# Virtual leak from an air pocket through the viscous-to-molecular transition

## The pocket and its rate equation

I take air trapped between an inner and an outer gasket. The outer gasket is tight, and a scratch under the inner one joins the pocket to a pumped chamber. The trapped gas escapes through the scratch and loads the pump like a leak, although nothing enters from outside. I want the pocket pressure $p(t)$ from the moment the chamber is evacuated, with $p(0)=p_0$.

My conventions are these. Throughput $Q$ is pressure times volume per time at the fixed temperature $T$. Conductance $C$ is defined by $Q=C\,(p-p_c)$, where $p_c$ is the chamber pressure. I set $p_c=0$ for the derivations and bound the resulting error near the end.

I model the scratch as a straight circular channel of diameter $d$ and length $L\gg d$, and I leave out end effects. At each point along it I add two contributions to the throughput, a molecular one and a viscous one:

$$Q=-\left(\kappa_m+\kappa_v\,p'\right)\frac{dp'}{dx},\qquad \kappa_m=\frac{\pi d^3\bar v}{12},\qquad \kappa_v=\frac{\pi d^4}{128\,\eta}.$$

Here $p'$ is the local pressure, $\eta$ the viscosity, and $\bar v=\sqrt{8k_BT/(\pi m)}$ the mean speed of molecules of mass $m$. The coefficient $\kappa_m$ is Knudsen's long-tube result for diffuse wall scattering. The coefficient $\kappa_v$ is Hagen–Poiseuille's volume flow per pressure gradient for laminar flow without slip, and the factor $p'$ turns that volume flow into throughput. The sum of the two is a premise of the model.

In quasi-steady flow $Q$ is the same at every $x$. Integrating from the pocket, at pressure $p$, to the chamber, at zero pressure, I get

$$QL=\kappa_m p+\tfrac12\kappa_v p^2 .$$

Division by $Lp$ gives the pocket conductance

$$C=C_m+a\,p,\qquad C_m=\frac{\pi d^3\bar v}{12L},\qquad a=\frac{\pi d^4}{256\,\eta L}.$$

The number 256 is twice the 128 of Hagen–Poiseuille, because the mean pressure in the channel's viscous law is $p/2$ when the far end is at zero pressure. With this $a$, the pressure multiplying it is the pocket pressure itself.

The pocket has fixed volume $V$ and holds an ideal gas at fixed temperature, so its pressure–volume content is $pV$. No gas is supplied by desorption or permeation. The content falls at the rate $Q$:

$$V\frac{dp}{dt}=-(C_m+a\,p)\,p,\qquad p(0)=p_0>0. \tag{1}$$

Three abbreviations will save writing:

$$\tau=\frac{V}{C_m},\qquad \beta=\frac{a\,p_0}{C_m},\qquad E(t)=e^{-t/\tau}=e^{-C_mt/V}.$$

The time $\tau$ is the molecular emptying time, and $\beta$ is the ratio of viscous to molecular conductance at the start. The claim to be derived is

$$\boxed{\,p(t)=\frac{C_m\,p_0\,E}{C_m+a\,p_0\,(1-E)}=\frac{p_0\,E}{1+\beta(1-E)}\,} \tag{2}$$

## Route 1: add up the time spent at each pressure

My first route treats time as a function of pressure. For $p>0$ the right side of (1) is negative, so the pressure falls strictly, and each pressure between $p_0$ and the present one is passed once. I may therefore write the time taken to fall from $p_0$ to $p$ as

$$t=V\int_p^{p_0}\frac{dp'}{p'\,(C_m+a\,p')}.$$

The integrand splits into partial fractions:

$$\frac{1}{p'(C_m+a\,p')}=\frac1{C_m}\left[\frac1{p'}-\frac{a}{C_m+a\,p'}\right].$$

To check the split, I put the bracket over a common denominator. Its numerator is $C_m+a\,p'-a\,p'=C_m$, which cancels the prefactor. Both terms integrate to logarithms:

$$t=\frac{V}{C_m}\left[\ln\frac{p_0}{p}-\ln\frac{C_m+a\,p_0}{C_m+a\,p}\right]
=\tau\,\ln\frac{p_0\,(C_m+a\,p)}{p\,(C_m+a\,p_0)}. \tag{3}$$

As $p\to0$ the logarithm grows without bound. The pocket thus takes infinite time to empty, and $p$ stays positive at every finite $t$, as the division by $p'$ required.

Now I invert (3). Dividing by $-\tau$ and exponentiating gives

$$E=\frac{p\,(C_m+a\,p_0)}{p_0\,(C_m+a\,p)}.$$

I multiply out and collect the terms that contain $p$:

$$p\,(C_m+a\,p_0)=E\,p_0C_m+E\,a\,p_0\,p,$$

$$p\,\bigl[C_m+a\,p_0(1-E)\bigr]=C_m\,p_0\,E.$$

The bracket is positive because $0<E\le1$. Dividing by it gives (2). At $t=0$, $E=1$ and the formula returns $p_0$.

## Route 2: let the two mechanisms take turns

My second route never integrates the combined rate. I cut the time $t$ into $n$ equal steps $\delta=t/n$. In each step I first let the viscous mechanism act alone for a time $\delta$, then the molecular mechanism alone for a time $\delta$. Afterwards I let $n$ grow.

**Each mechanism alone.** With the viscous term alone, $V\,dp/dt=-a\,p^2$. The reciprocal $u=1/p$ then obeys $du/dt=-p^{-2}\,dp/dt=a/V$, so a viscous step adds a constant:

$$u\;\to\;u+g,\qquad g=\frac{a\,\delta}{V}.$$

With the molecular term alone, $V\,dp/dt=-C_m\,p$, so the pressure is multiplied by $q=e^{-\delta/\tau}$. Its reciprocal is divided by the same number:

$$u\;\to\;\frac{u}{q}.$$

**Composition.** One complete step is $u_{k+1}=(u_k+g)/q$, with $u_0=1/p_0$. The constant added in the first step is divided by $q$ in all $n$ steps, the one added in the second step in $n-1$ of them, and so on. Hence

$$u_n=\frac{u_0}{q^{\,n}}+g\sum_{j=1}^{n}q^{-j}.$$

The geometric sum is $(q^{-n}-1)/(1-q)$, and $q^{\,n}=e^{-n\delta/\tau}=E$. Therefore

$$u_n=\frac1E\left[\frac1{p_0}+\frac{g}{1-q}\,(1-E)\right]. \tag{4}$$

**The limit.** As $n\to\infty$ at fixed $t$, $\delta\to0$ and

$$\frac{g}{1-q}=\frac{a\,\delta/V}{1-e^{-C_m\delta/V}}\;\longrightarrow\;\frac{a}{C_m}.$$

So $u_n$ tends to $\bigl[1/p_0+(a/C_m)(1-E)\bigr]/E$. Its reciprocal, after multiplying numerator and denominator by $C_mp_0$, is the right side of (2).

**Why the limit solves (1).** I still have to show that taking turns converges to acting together. In terms of pressure, one split step is the map

$$S_\delta(p)=\frac{q\,p}{1+g\,p}.$$

Let $\Phi_\delta(p)$ be the pressure that (1) reaches after a time $\delta$ from the starting value $p$. The right side of (1) is a polynomial that vanishes at $p=0$ and is negative for $p>0$. By the existence and uniqueness theorem for smooth rate equations, a solution starting in $[0,p_0]$ exists for all later times, is unique and stays in that interval.

For small $\delta$ both maps have the same expansion to first order:

$$p-\frac{\delta}{V}\,(C_m\,p+a\,p^2)+\text{remainder}.$$

The second derivatives of both maps with respect to $\delta$ are continuous for $0\le p\le p_0$ and $0\le\delta\le t$, hence bounded there. By Taylor's theorem there is a constant $K$, independent of $p$ and $\delta$, with

$$|S_\delta(p)-\Phi_\delta(p)|\le K\delta^2 .$$

The split map also does not stretch distances, since

$$0<\frac{dS_\delta}{dp}=\frac{q}{(1+g\,p)^2}\le1 .$$

Let $\varepsilon_k$ be the distance between the split pressure and the solution of (1) after $k$ steps. A further step carries the old distance over without enlarging it and adds at most $K\delta^2$:

$$\varepsilon_{k+1}\le\varepsilon_k+K\delta^2,\qquad \varepsilon_0=0 .$$

After $n$ steps $\varepsilon_n\le nK\delta^2=Kt^2/n$, which tends to zero. The limit of the split process is therefore the solution of (1), and the second derivation is complete.

Formula (4) also tells me the sign of the error at finite $n$. With $x=\delta/\tau>0$, $g/(1-q)=(a/C_m)\,x/(1-e^{-x})$. Since $1-e^{-x}<x$, this exceeds $a/C_m$, so the split pressure lies below (2). For the pocket specified below, at $t=\tau$, it lies below by 4.27 % with 10 steps and by 0.437 % with 100 steps.

## What each route assumes

Both routes start from (1), so they share its physical premises:

- an ideal gas at constant temperature in a pocket of fixed volume;
- no gas supply to the pocket, and zero chamber pressure;
- quasi-steady flow through a long channel;
- molecular and viscous contributions that add, with constant $C_m>0$ and $a>0$.

**Route 1** assumes in addition that the rate depends on pressure alone and keeps one sign. That permits time to be written as an integral over pressure. For any other continuous positive $C(p)$ the same argument gives $t=V\int_p^{p_0}dp'/[p'C(p')]$. The closed formula for $p(t)$ further needs an integral that can be evaluated and inverted, which the linear $C(p)$ supplies.

**Route 2** assumes that the rate is a sum of two parts, each solvable by itself. It also uses the bounded interval $[0,p_0]$, the common first-order expansion and the non-stretching property to justify the limit. It needs neither the combined integral nor its inversion. The composition is simple because both steps have the form $u\to Au+B$ in the reciprocal pressure. That form survives if $C_m$ and $a$ are prescribed functions of time at constant temperature, with different $q$ and $g$ in each step. The separation in Route 1 then fails unless $C_m$ and $a$ keep a fixed ratio.

## From hyperbola to exponential

**Early behaviour.** If I let $C_m\to0$ at fixed $t$, then $(1-E)/C_m\to t/V$ and (2) becomes

$$p\to\frac{p_0}{1+a\,p_0t/V}.$$

This viscous hyperbola starts at $p_0$. It turns into the inverse-time law $p\simeq V/(a\,t)$ once $t\gg V/(a\,p_0)=\tau/\beta$. For $t\ll\tau$, $E\simeq1$ and $1-E\simeq t/\tau$, so (2) follows this hyperbola. A stretch of $1/t$ decay therefore needs

$$\frac{\tau}{\beta}\ll t\ll\tau,$$

which requires $\beta\gg1$. The local exponent follows from (2) by differentiation:

$$-\frac{d\ln p}{d\ln t}=\frac{t}{\tau}\,\frac{1+\beta}{1+\beta(1-E)}. \tag{5}$$

**Late behaviour.** For $t\gg\tau$, $E\to0$ in the denominator of (2), and

$$p\simeq\frac{p_0}{1+\beta}\,e^{-t/\tau}=\frac{p_0}{1+a\,p_0/C_m}\,e^{-C_mt/V}. \tag{6}$$

A purely molecular leak from the same $p_0$ would give $p_0e^{-t/\tau}$. The viscous start leaves the decay time unchanged and divides the amplitude by $1+\beta$. Equivalently, it advances the clock by $\tau\ln(1+\beta)$.

The relative excess of (2) over its tail (6) is $\beta E/[1+\beta(1-E)]$. Setting it equal to $\epsilon$ and solving for $E$ gives the time after which the tail describes the pocket to that tolerance:

$$t_\epsilon=\tau\ln\frac{\beta(1+\epsilon)}{\epsilon(1+\beta)}.$$

This holds for tolerances below the initial excess $\beta$.

**Crossover.** The two parts of the conductance are equal at $p_\times=C_m/a$. For $\beta>1$ the pocket starts above this pressure, and (3) gives the time to reach it:

$$t_\times=\tau\ln\frac{2\beta}{1+\beta}<\tau\ln2 .$$

However high the starting pressure, this model reaches the crossover within $\tau\ln2$. From the expressions for $C_m$ and $a$,

$$p_\times=\frac{64\,\eta\,\bar v}{3\,d},$$

so the crossover pressure does not depend on the scratch length.

## Numbers for the scratch

I take a pocket of 1 cm³ at 295 K, filled to 100 kPa, and a scratch diameter of 20 µm. The assumed scratch length is 0.5 cm. I replace air by one gas of molecular mass 29 amu with an assumed viscosity of 1.8 × 10⁻⁵ Pa s. The results below belong to this model.

| Quantity | Value |
|---|---|
| mean speed $\bar v$ | 464 m/s |
| molecular conductance $C_m$ | 1.94 × 10⁻¹⁰ m³/s |
| viscous coefficient $a$ | 2.18 × 10⁻¹⁴ m³/(Pa s) |
| decay time $\tau$ | 5140 s |
| initial ratio $\beta$ | 11.2 |
| amplitude divisor $1+\beta$ | 12.2 |
| crossover pressure $p_\times$ | 8910 Pa |
| crossover time $t_\times$ | 3130 s |

The gas inside the scratch is at most a fraction 1.6 × 10⁻⁶ of the gas in the full pocket, because the pressure along the scratch nowhere exceeds $p$ and this fraction is the ratio of the volumes. That supports leaving its storage out of (1).

I compare (2) with the hyperbola and with the exponential tail:

| $t$ | $p$ from (2), Pa | hyperbola, Pa | tail (6), Pa |
|---|---|---|---|
| $\tau/100$ | 8.91 × 10⁴ | 8.99 × 10⁴ | 8100 |
| $\tau/10$ | 4.38 × 10⁴ | 4.71 × 10⁴ | 7400 |
| $\tau$ | 4550 | 8180 | 3010 |
| $5\tau$ | 55.5 | 1750 | 55.1 |

The ends of the inverse-time window, $\tau/\beta$ and $\tau$, differ here by the factor $\beta$. At their geometric mean, $t=\tau/\sqrt\beta$, equation (5) gives a local exponent of 0.936. The tail is accurate to 1 % after 2.33 × 10⁴ s.

How does the pocket pressure pass from the viscous hyperbola to the exponential tail? The plot shows (2) and these two limits on logarithmic axes, for the pocket of 1 cm³ at 295 K, filled to 100 kPa, and the scratch of diameter 20 µm and length 0.5 cm. The full curve first follows the hyperbola, lies between the two limits when it crosses $p_\times$, and then merges with the tail from above.

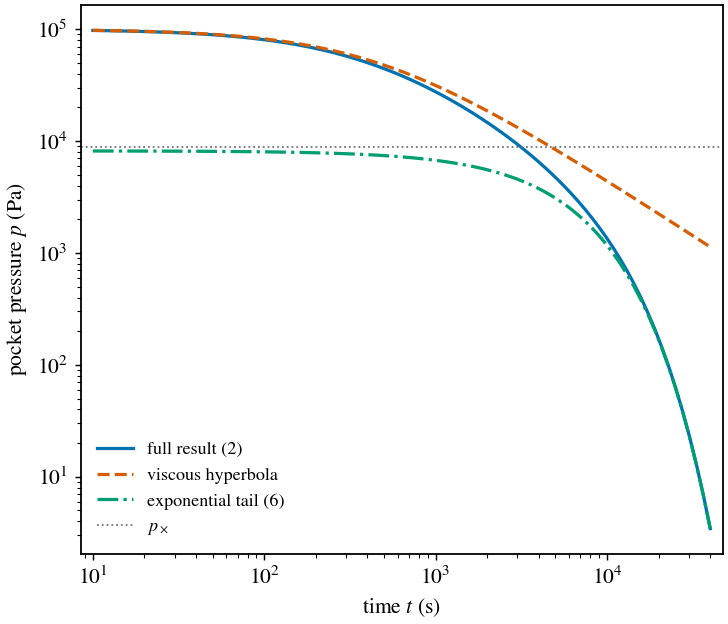

## Load on the pump

The throughput into the chamber follows from (2) as $Q=-V\,dp/dt$:

$$Q(t)=C_m\,p_0\,\frac{(1+\beta)\,E}{[1+\beta(1-E)]^2}. \tag{7}$$

Its integral over all time is $Vp_0$, the whole initial content of the pocket.

I now give the chamber a constant pumping speed $S$ of 0.1 m³/s, no other gas load and a quasi-steady pressure $p_c=Q/S$. This lets me bound the error of setting $p_c=0$. With finite $p_c$, the integral along the scratch gives $Q=C_m(p-p_c)+a(p^2-p_c^2)$. Relative to its value at $p_c=0$, $Q$ is lowered by at most the fraction $p_c/p$. Since $Q\le(C_m+a\,p)\,p$, that fraction is at most

$$\epsilon_c=\frac{C_m+a\,p_0}{S},$$

which is 2.4 × 10⁻⁸ here. The rate at each pressure is lowered by at most this fraction, so by the time integral of Route 1 the time to reach any given pressure is lengthened by at most the factor $1/(1-\epsilon_c)$.

Finally I ask when the virtual leak sustains a chamber pressure of 1 × 10⁻⁸ Pa. The required throughput is $Q_*=S\,p_c$. The pocket pressure $p_*$ that delivers it solves $a\,p_*^2+C_m\,p_*=Q_*$, whose positive root is

$$p_*=\frac{2Q_*}{C_m+\sqrt{C_m^2+4aQ_*}} .$$

This is 5.14 Pa, and inserting it in (3) gives a time of 3.79 × 10⁴ s. A purely molecular leak with the same $C_m$ and $p_0$ would need $\tau\ln(C_mp_0/Q_*)$, which is 5.08 × 10⁴ s. With $Q_*=p_*(C_m+a\,p_*)$, the difference of the two times is

$$\tau\left[\ln(1+\beta)-2\ln\!\left(1+\frac{a\,p_*}{C_m}\right)\right].$$

The first term is the clock advance found from the tail. The second is the correction for the viscous conductance that remains at $p_*$, and it vanishes as $p_*\to0$.